# Charge dephasing by a quantum point contact: limits and scaling

## 1. Which quantity decays

A double dot has two charge configurations, $|0\rangle$ and $|1\rangle$, with no tunnelling between them until comment 12. Beside it lies a quantum point contact (QPC), a two-terminal conductor of non-interacting electrons with one orbital mode and two equivalent spin channels. The bias is $V>0$, and $e>0$ is the elementary charge. In configuration $j$ the transmission probability per channel is $T_j$, and $R_j=1-T_j$. We write

$$T_0=T-\tfrac12\Delta T,\qquad T_1=T+\tfrac12\Delta T,\qquad R=1-T,$$

so that $T$ is the mean transmission and $\Delta T\ge0$ the full difference.

A superposition $a|0\rangle+b|1\rangle$ evolves into $a|0\rangle|\chi_0\rangle+b|1\rangle|\chi_1\rangle$, where $|\chi_j\rangle$ is the detector state. Tracing out the detector multiplies the off-diagonal element of the charge density matrix by $D(t)=\langle\chi_1|\chi_0\rangle$. The dephasing rate is defined by $|D|\propto e^{-\Gamma t}$ at long times, so $|D|^2$ decays at $2\Gamma$.

Four premises hold until a comment lifts one of them: the temperature $\Theta$ is zero, the scattering matrices are real (no charge-dependent phase), they do not depend on energy, and $t\gg h/eV$.

## 2. What dimensions fix

Under these premises the rate must be built from the energy $eV$, Planck's constant and the pure numbers $T$ and $\Delta T$:

$$\Gamma=\frac{eV}{h}\,F(T,\Delta T).\tag{1}$$

Effective mass, permittivity and the distance from dot to contact enter through $T$ and $\Delta T$. Exchanging the labels 0 and 1 conjugates $D$, so $F$ is even in $\Delta T$. It vanishes at $\Delta T=0$, where the detector states coincide. Wherever $F$ is analytic, its expansion therefore has no term below $\Delta T^2$.

Each lifted premise adds a dimensionless argument: a phase $\eta$, the ratio $eV/k_B\Theta$, the ratio of $eV$ to the energy scale of the barrier, or the scaled time $eVt/\hbar$.

## 3. Where the overlap comes from

Put $T_j=\sin^2\theta_j$ with $0\le\theta_j\le\pi/2$, and $\delta=\theta_1-\theta_0$. With columns for incoming and rows for outgoing waves, each in the order left, right,

$$S_j=\begin{pmatrix}\cos\theta_j&-\sin\theta_j\\ \sin\theta_j&\cos\theta_j\end{pmatrix},\qquad M=S_1^\dagger S_0=\begin{pmatrix}\cos\delta&\sin\delta\\-\sin\delta&\cos\delta\end{pmatrix}.$$

The incoming states in an energy window of width $W$ can be recombined into packets $\int dE\,e^{2\pi inE/W}|E\rangle$ with integer $n$. These are mutually orthogonal and reach the contact at intervals $h/W$.

Below both chemical potentials, the packets from left and right are both filled, and their Slater determinant contributes $\det M=1$ to the overlap. Above both, they are empty and also contribute 1. Inside the bias window one of the two is filled, and it contributes the diagonal element $\cos\delta$. With $W=eV$ and two spins, $N=2eVt/h$ such packets arrive in time $t$. Hence $D=(\cos\delta)^N$ and

$$\Gamma=-\frac{2eV}{h}\ln\cos\delta,\qquad \cos\delta=\sqrt{T_0T_1}+\sqrt{R_0R_1}.\tag{2}$$

## 4. What "small" means for the transmission change

Let $p=TR$. The function $\theta(T)=\arcsin\sqrt T$ has $\theta'=1/(2\sqrt p)$ and $\theta'''=(3-8p)/(8p^{5/2})$. The symmetric difference $\delta=\theta'\Delta T+\theta'''\Delta T^3/24+\dots$ is then

$$\delta=\frac{\Delta T}{2\sqrt p}\left[1+\frac{3-8p}{96p^2}\Delta T^2+\dots\right].$$

Inserting this in $-\ln\cos\delta=\delta^2/2+\delta^4/12+\dots$ gives the weak-coupling rate

$$\boxed{\Gamma_w=\frac{eV}{h}\,\frac{\Delta T^2}{4T(1-T)}}\tag{3}$$

and its leading correction,

$$\frac{\Gamma}{\Gamma_w}=1+\frac{1-2p}{16p^2}\,\Delta T^2+\dots\tag{4}$$

The expansion parameter is $\Delta T/TR$. Thus $\Delta T$ has to be small compared with both the transmission and the reflection probability. At fixed $\Delta T$, the rate (3) is smallest at $T=1/2$.

As a model of a silicon MOS double dot with its sensor, take $\Delta T$ = 0.01, a bias of 0.5 mV, a single conducting valley and an assumed working point $T$ = 0.5. All numbers below belong to this model. Equation (3) gives $\Gamma_w$ = 1.21 × 10⁷ s⁻¹, a dephasing time of 82.7 ns, during which 20000 packets arrive. The mean current $2e^2VT/h$ is 19.4 nA, and the two configurations differ in current by 0.387 nA.

## 5. Why the rate stays finite at pinch-off

Equation (3) diverges as $T\to0$ at fixed $\Delta T$, but $T_0\ge0$ requires $T\ge\Delta T/2$. For $T_0,T_1\ll1$, use $\sqrt{R_0R_1}=1-T-\Delta T^2/8+\dots$ in (2):

$$\Gamma=\frac{eV}{h}\left(\sqrt{T_1}-\sqrt{T_0}\right)^2(1+T+\dots).\tag{5}$$

Since $(\sqrt{T_1}-\sqrt{T_0})^2=2T-\sqrt{4T^2-\Delta T^2}$, the ratio to the weak-coupling rate is, to leading order in $T$,

$$\frac{\Gamma}{\Gamma_w}=\frac{2}{1+\sqrt{1-(\Delta T/2T)^2}}.$$

It rises from 1 for $T\gg\Delta T$ to 2 at the edge $T_0=0$. There (2) gives $\Gamma=-(eV/h)\ln(1-\Delta T)\simeq(eV/h)\Delta T$. At fixed $T_0\ll1$, equation (5) gives $\Gamma\simeq(eV/h)\Delta T^2/4T_0$ for $\Delta T\ll T_0$ and $\Gamma\simeq(eV/h)\Delta T$ for $T_0\ll\Delta T\ll1$, so the dependence on $\Delta T$ crosses from quadratic to linear at $\Delta T\sim T_0$. Equation (2) is symmetric under $T_j\leftrightarrow R_j$, so near the open channel, at fixed $R_1\ll1$, the same crossover occurs at $\Delta T\sim R_1$.

At the model's bias and $\Delta T$, moving the working point gives:

| $T$ | $\Gamma$ from (2), s⁻¹ | $\Gamma/\Gamma_w$ from (2) | $\Gamma/\Gamma_w$ from (4) |
|---|---|---|---|
| 0.005 | 1.22 × 10⁹ | 2.000 | 1.250 |
| 0.01 | 3.27 × 10⁸ | 1.072 | 1.063 |
| 0.1 | 3.36 × 10⁷ | 1.00063 | 1.00063 |
| 0.5 | 1.21 × 10⁷ | 1.00005 | 1.00005 |

For large $\Delta T$ at $T=1/2$, equation (2) reads $\Gamma=-(eV/h)\ln(1-\Delta T^2)$. This diverges logarithmically as $\Delta T\to1$, where a single packet leaves in orthogonal states for the two configurations.

## 6. Where the spin is hidden

With $g$ equivalent channels, $N=geVt/h$, and the 4 in the denominator of (3) becomes $8/g$. At fixed $T$ and $\Delta T$, a contact passing one spin has half the rate (3). A contact with two spins and two equivalent valleys has twice that rate.

The comparison changes when the conductance is held fixed. In units of $e^2/h$, write $G=gT$ and $\Delta G=g\,\Delta T$. Then

$$\Gamma_w=\frac{eV}{h}\,\frac{\Delta G^2}{8G\,(1-G/g)}.$$

For $G\ll g$ the number of channels drops out, with a leading correction factor $1+G/g$.

## 7. How small the scattering phase must be

Let the phase of the transmitted amplitude, relative to the reflected one, differ by $\eta$ between the configurations. Filled pairs of packets contribute $\det M$, which has modulus one, and a phase common to both amplitudes also leaves $\Gamma$ unchanged. Each packet in the bias window contributes $|\sqrt{R_0R_1}+e^{i\eta}\sqrt{T_0T_1}|$, so

$$\Gamma=-\frac{eV}{h}\ln\left[\cos^2\delta-4\sqrt{T_0T_1R_0R_1}\,\sin^2\frac\eta2\right].\tag{6}$$

For $\Delta T\ll TR$ and $|\eta|\ll1$ this becomes

$$\Gamma\simeq\frac{eV}{h}\left(\delta^2+TR\,\eta^2\right)=\Gamma_w\left(1+\frac{\eta^2}{\eta_*^2}\right),\qquad\eta_*=\frac{\Delta T}{2TR}.$$

Equation (3) requires $|\eta|\ll\eta_*$. In the model a phase of $\eta_*$ = 0.0200 rad doubles the rate.

For a mirror-symmetric barrier, the amplitudes are the same from both sides, and unitarity fixes their relative phase at $\pm\pi/2$. A charge that deforms the barrier continuously, keeping this symmetry and $0<T<1$, therefore gives $\eta=0$.

## 8. What replaces the bias at finite temperature

Return to real $S_j$, and take $t\gg h/k_B\Theta$. In each narrow energy window the two incoming packets are occupied independently, with Fermi probabilities $f_L$ and $f_R$. Empty and filled pairs contribute 1, and singly occupied pairs contribute $\cos\delta$. The thermal average per pair is $1-(1-\cos\delta)q$, where

$$q=f_L(1-f_R)+f_R(1-f_L)=\frac{\cosh v}{\cosh x+\cosh v}.$$

Here $v=eV/2k_B\Theta$ and $x=E/k_B\Theta$, with $E$ measured from midway between the chemical potentials. Summing the logarithms over $2t\,dE/h$ pairs per window gives

$$\Gamma=\frac{2k_B\Theta}{h}\int_{-\infty}^{\infty}dx\,\ln\frac{\cosh x+\cosh v}{\cosh x+\cos\delta\,\cosh v}.$$

The derivative of $\ln(\cosh x+\cosh v)$ with respect to $v$ is $f_L-f_R$, whose integral over $x$ is $2v$. Integrating this derivative from $u$ to $v$ yields

$$\Gamma=\frac{2k_B\Theta}{h}\,(v^2-u^2),\qquad\cosh u=\cos\delta\,\cosh v,\tag{7}$$

with $u$ imaginary when $\cos\delta\cosh v<1$. For small $\delta$ at fixed $v$, $v^2-u^2\simeq\delta^2v\coth v$, so in weak coupling

$$\Gamma\simeq\Gamma_w\coth\frac{eV}{2k_B\Theta}.\tag{8}$$

The crossover lies at $eV=2k_B\Theta$.

**Low bias.** At $V=0$, equation (7) has $u=i\delta$ and gives $\Gamma=2k_B\Theta\,\delta^2/h$. A contact that carries no mean current still dephases the charge. In weak coupling a small bias multiplies this rate by $1+v^2/3$.

**High bias.** For $\cos\delta\cosh v\gg1$, the solution is $u\simeq v+\ln\cos\delta-e^{-2v}\tan^2\delta$. For small $\delta$, the ratio to the zero-temperature rate (2) is then

$$\frac{\Gamma(\Theta)}{\Gamma(0)}\simeq1-\frac{\delta^2}{4v}+2e^{-2v}.$$

The term $-\delta^2/4v$ is of higher order in $\delta$ than (8), but it outlasts the exponential as $\Theta\to0$. The leading thermal correction at fixed $\delta$ is therefore negative and linear in temperature.

At $\Theta$ = 0.1 K the model has its crossover at 0.0172 mV and a zero-bias rate of 4.17 × 10⁵ s⁻¹. At the working bias $v$ = 29.0, and the relative thermal correction is −8.62 × 10⁻⁷.

## 9. Where the growth with bias ends

At zero temperature, let the transmission follow the model barrier

$$T_j(E)=\frac{1}{1+e^{-(E-U_j)/E_b}},$$

with no relative phase at any energy. The charge shifts the barrier height by $\Delta U=U_0-U_1\ll E_b$. To first order $\Delta T(E)=TR\,\Delta U/E_b$, so the weak-coupling condition holds at every energy, and

$$\delta^2(E)=\frac{TR\,\Delta U^2}{4E_b^2}=\frac{\Delta U^2}{4E_b}\,\frac{dT}{dE}.$$

At fixed $\Delta U$ the low-bias rate is proportional to $TR$ and is largest at $T=1/2$, where the rate at fixed $\Delta T$ is smallest.

Centre the bias window on the mean barrier height, taken as independent of $V$, and let $\Delta T=\Delta U/4E_b$ denote the change at the centre. Adding the narrow windows gives

$$\Gamma=\frac1h\int_{-eV/2}^{eV/2}\delta^2\,dE=\frac{4E_b\,\Delta T^2}{h}\tanh\frac{eV}{4E_b}.\tag{9}$$

For $eV\ll4E_b$ this is $\Gamma_w[1-\tfrac13(eV/4E_b)^2]$. For $eV\gg4E_b$ it saturates as $(4E_b\Delta T^2/h)(1-2e^{-eV/2E_b})$, because the added electrons are transmitted, or reflected, in both configurations alike.

With an assumed $E_b$ = 1 meV, the model's $\Delta T$ corresponds to $\Delta U$ = 0.0400 meV. The crossover lies at 4 mV, and the rate saturates at 9.67 × 10⁷ s⁻¹.

## 10. When the decay becomes exponential

Take zero temperature, energy-independent scattering and second order in $\delta$. The detector starts in its stationary state for configuration 0, and the superposition is prepared suddenly at $t=0$.

To first order, $M$ is the scattering matrix of a perturbation that moves an electron between the left-incoming and right-incoming states. The Born relation fixes its matrix element $m$ by $2\pi\nu|m|=\delta$, where $\nu$ is the density of incoming states per lead and spin. An electron-hole pair of energy $\varepsilon$ is created with probability $2|m|^2[1-\cos(\varepsilon t/\hbar)]/\varepsilon^2$, and $-\ln|D|$ is half the sum of these probabilities.

The density of pairs per spin is $\nu^2[(\varepsilon+eV)_++(\varepsilon-eV)_+]$, where $y_+=\max(y,0)$. Adding the values at $\varepsilon$ and $-\varepsilon$ gives $2\nu^2\max(|\varepsilon|,eV)$. With two spins and a sharp cutoff $|\varepsilon|<E_c$, where $E_c>eV$,

$$-\ln|D|=\frac{\delta^2}{\pi^2}\int_0^{E_c}\max(\varepsilon,eV)\,\frac{1-\cos(\varepsilon t/\hbar)}{\varepsilon^2}\,d\varepsilon.$$

Put $s=eVt/\hbar$ and $\Lambda=E_c/eV$, and split the integral at $eV$. In terms of the sine and cosine integrals,

$$-\ln|D|=\frac{\delta^2}{\pi^2}\Big[s\,\mathrm{Si}(s)-1+\cos s+\mathrm{Ci}(s)-\mathrm{Ci}(\Lambda s)+\ln\Lambda\Big].\tag{10}$$

There are three regimes.

- For $t\ll\hbar/E_c$, the bracket is $(\Lambda^2+1)s^2/4$, and the decay is Gaussian.
- For $\hbar/E_c\ll t\ll\hbar/eV$, it is $\ln(E_ct/\hbar)+\gamma_E+s^2/4$, with Euler's constant $\gamma_E$. The decay is a power law, $|D|\propto t^{-\delta^2/\pi^2}$, and the bias supplies the correction $s^2/4$.
- For $t\gg\hbar/eV$, it is $\pi s/2+\ln\Lambda-1$. The first term gives $-\ln|D|=\delta^2eVt/h$, which reproduces (3) without counting packets. The rest is a constant offset.

In the model, exponential decay sets in beyond $\hbar/eV$ = 1.32 ps. With an assumed $E_c$ = 4 meV, the offset $(\delta^2/\pi^2)(\ln\Lambda-1)$ is 1.09 × 10⁻⁵. Since $\Gamma_w\hbar/eV\simeq\delta^2/2\pi$, weak coupling places the dephasing time within the third regime.

## 11. What the dephasing buys in spin readout

Return to the premises of comment 1. Let spin-to-charge conversion map two equally likely spin states onto $|0\rangle$ and $|1\rangle$, and let the number $n$ of transmitted electrons be counted without added noise. Its distributions are $P_j(n)=\binom Nn T_j^nR_j^{N-n}$, and the binomial theorem gives

$$\sum_n\sqrt{P_0(n)P_1(n)}=\left(\sqrt{T_0T_1}+\sqrt{R_0R_1}\right)^N=e^{-\Gamma t}.$$

The overlap of the count distributions equals the remaining coherence. Choosing the likelier configuration for each $n$ has the error probability $P_e=\tfrac12\sum_n\min(P_0,P_1)$. A minimum does not exceed a geometric mean, so $P_e\le\tfrac12e^{-\Gamma t}$.

For $NTR\gg1$ and weak coupling, take the Gaussian limit of the counts. The means differ by $N\Delta T$ and the variance is $NTR$, so the squared separation over the variance is $8\Gamma_wt$. A threshold midway between the means gives

$$P_e=\tfrac12\,\mathrm{erfc}\sqrt{\Gamma_wt}.$$

For a target $P_e$ = 0.001, the model needs $\Gamma_wt_r$ = 4.77, or a readout time $t_r$ = 395 ns. The bound guarantees the target after 514 ns.

The counts do not depend on $\eta$. With a small phase present, the decay rate of their overlap is the fraction $1/(1+\eta^2/\eta_*^2)$ of the dephasing rate.

## 12. When the charge can tunnel

Add the Hamiltonian $\tfrac12\hbar(\omega\sigma_z+\Omega\sigma_x)$, with detuning $\hbar\omega$ and tunnel splitting $\hbar\Omega$. The weight $\max(\varepsilon,eV)$ of comment 10 is flat below $eV$. For $\hbar\Omega,\ \hbar|\omega|,\ \hbar\Gamma\ll eV$ we therefore model the detector as Markovian dephasing at the rate $\Gamma$. The Bloch vector, with population difference $Z$, obeys

$$\dot X=-\Gamma X-\omega Y,\qquad\dot Y=\omega X-\Gamma Y-\Omega Z,\qquad\dot Z=\Omega Y.$$

Solutions proportional to $e^{\lambda t}$ satisfy

$$\lambda\left[(\lambda+\Gamma)^2+\omega^2\right]+\Omega^2(\lambda+\Gamma)=0.\tag{11}$$

At $\omega=0$ the roots that govern $Z$ are $-\Gamma/2\pm\sqrt{\Gamma^2/4-\Omega^2}$. For $\Gamma\ll\Omega$ the charge oscillates at the angular frequency $\Omega(1-\Gamma^2/8\Omega^2)$, damped at $\Gamma/2$. For $\Gamma\gg\Omega$ it relaxes at the slow rate $(\Omega^2/\Gamma)(1+\Omega^2/\Gamma^2)$, which falls as the measurement grows stronger. The crossover is critical damping, $\Gamma=2\Omega$, reached in the model at a tunnel splitting of 3.98 × 10⁻⁹ eV.

For $\Omega^2\ll\Gamma^2+\omega^2$, the small root of (11) gives the mixing rate

$$\Gamma_{\rm mix}=\frac{\Omega^2\,\Gamma}{\Gamma^2+\omega^2}.$$

Readout before the populations mix requires $\Gamma_{\rm mix}t_r\ll1$. For $|\omega|\gg\Gamma$ and weak coupling, this product is $(\Omega/\omega)^2\,\Gamma_wt_r$. The target error fixes $\Gamma_wt_r$, so the product is independent of the bias and of $\Delta T$. With assumed values $\hbar\Omega$ = 0.0002 meV and $\hbar\omega$ = 0.02 meV, it is 4.77 × 10⁻⁴.

## 13. The range left for the simple formula

In the model at $\eta=0$, equations (8) and (9) reduce to the linear law (3) for $2k_B\Theta\ll eV\ll4E_b$, that is, for a bias well above the thermal crossover at 0.0172 mV and well below the crossover to saturation at 4 mV. At the working bias of 0.5 mV, with tunnelling off, each effect taken separately changes the exponent $-\ln|D|$ at $t=1/\Gamma_w$ as follows:

| Effect | Condition for (3) | Relative change |
|---|---|---|
| Finite transmission change | $\Delta T\ll TR$ | 5.00 × 10⁻⁵ |
| Temperature | $2k_B\Theta\ll eV$ | −8.62 × 10⁻⁷ |
| Energy dependence of the barrier | $eV\ll4E_b$ | −0.00518 |
| Sudden preparation | $t\gg\hbar/eV$ | 1.09 × 10⁻⁵ |

The energy dependence of the barrier gives the largest of the four changes, and it is below one percent. A scattering phase of 0.00144 rad would change the rate by the same amount in the opposite direction.

A straight stretch shared by all three curves, well inside the crossovers at 0.0172 mV and 4 mV, marks the range of the simple formula. The curves give the rate against bias at $T$ = 0.5, $\Delta T$ = 0.01 and $\eta=0$, from the linear law (3), from (8) at $\Theta$ = 0.1 K, and from (9) at zero temperature with $E_b$ = 1 meV. At low bias (8) levels off at the zero-bias rate of 4.17 × 10⁵ s⁻¹, and at high bias (9) saturates at 9.67 × 10⁷ s⁻¹.

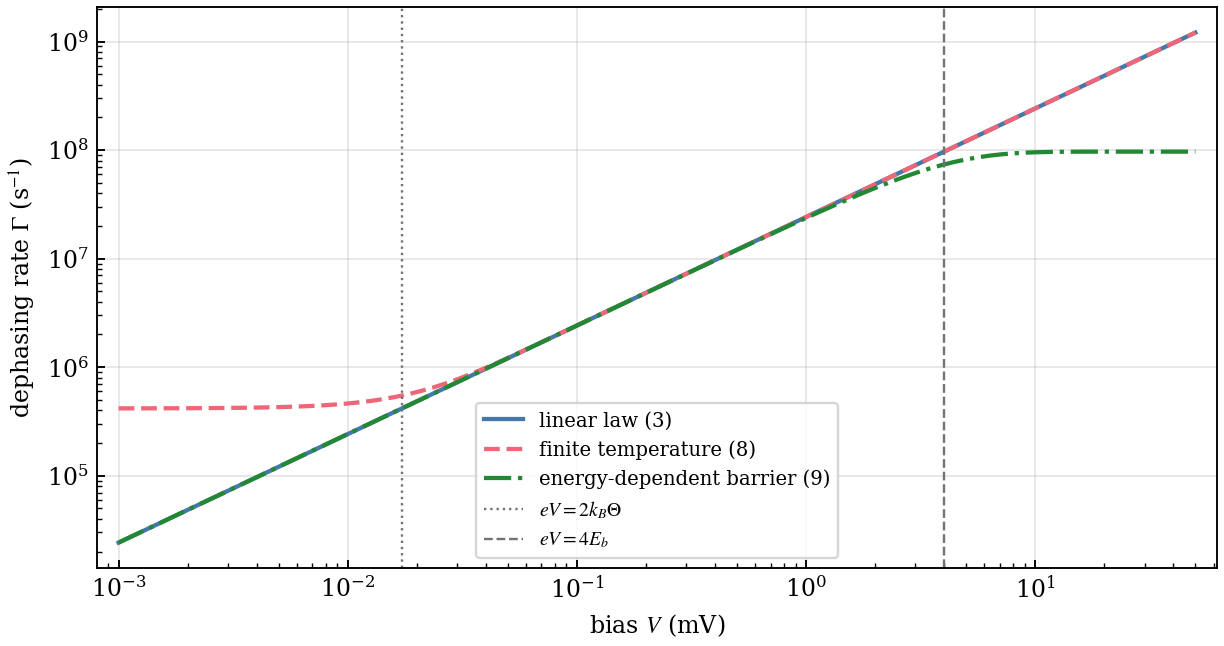

